**Problem.** A coupled-cluster singles and doubles (CCSD) code works with spinors, using real arithmetic. Its leading, sixth-order products cost $D$ multiplications per iteration, against $A$ with spin adaptation. For large systems $D/A\to 32$: 64 spin-block products are replaced by one singlet and one triplet product. For ten water molecules in cc-pVTZ, which matters more: the deviation from 32, or the particle ladder (the product with the all-virtual integrals)?

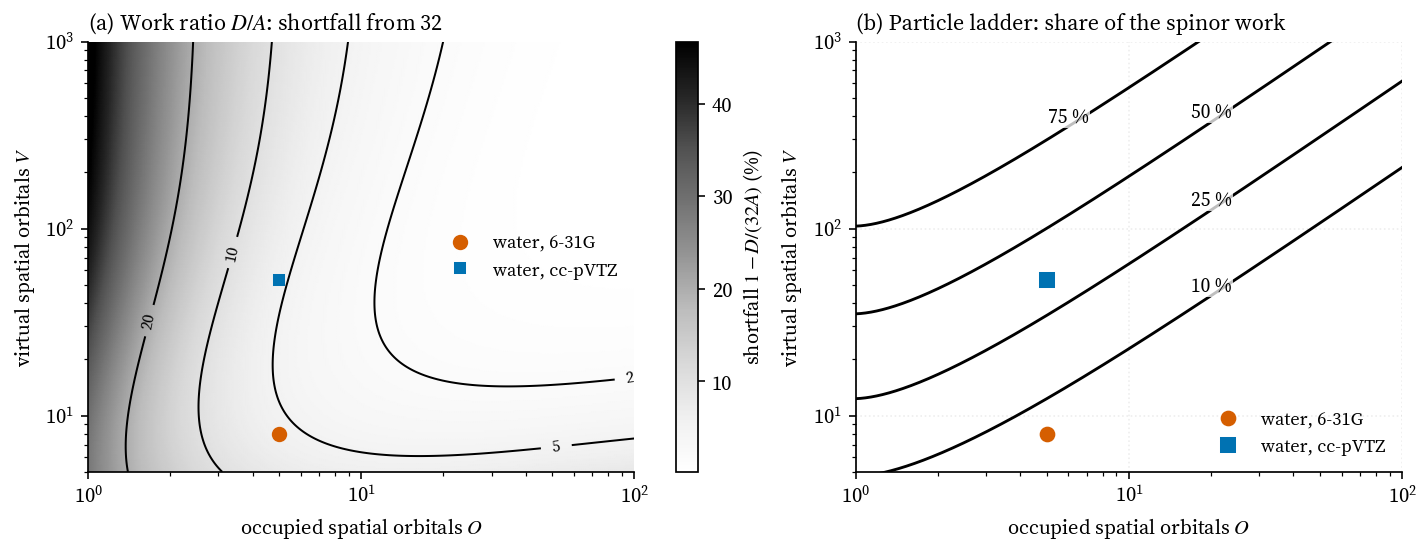

**Solution.** Start at the blue square, one molecule. Ten molecules multiply both $O$ and $V$ by ten, so move one decade right and one decade up.

In (a), this move crosses two contours and ends well inside the last one. Estimating $D$ as $32A$ is then safe to better than 2 %.

In (b), the same move runs nearly parallel to the lines, so the ladder keeps its share $f\approx 1/3$. Making the ladder free would reduce the counted work by a factor

$$\frac{1}{1-f}\approx\frac{1}{1-1/3}=1.5 .$$

**Scale.** Adding molecules removes the deviation but leaves the ladder's weight. The basis sets that weight: at the orange circle, a free ladder would gain less than $1/(1-0.10)\approx1.11$. These factors count multiplications, not run time.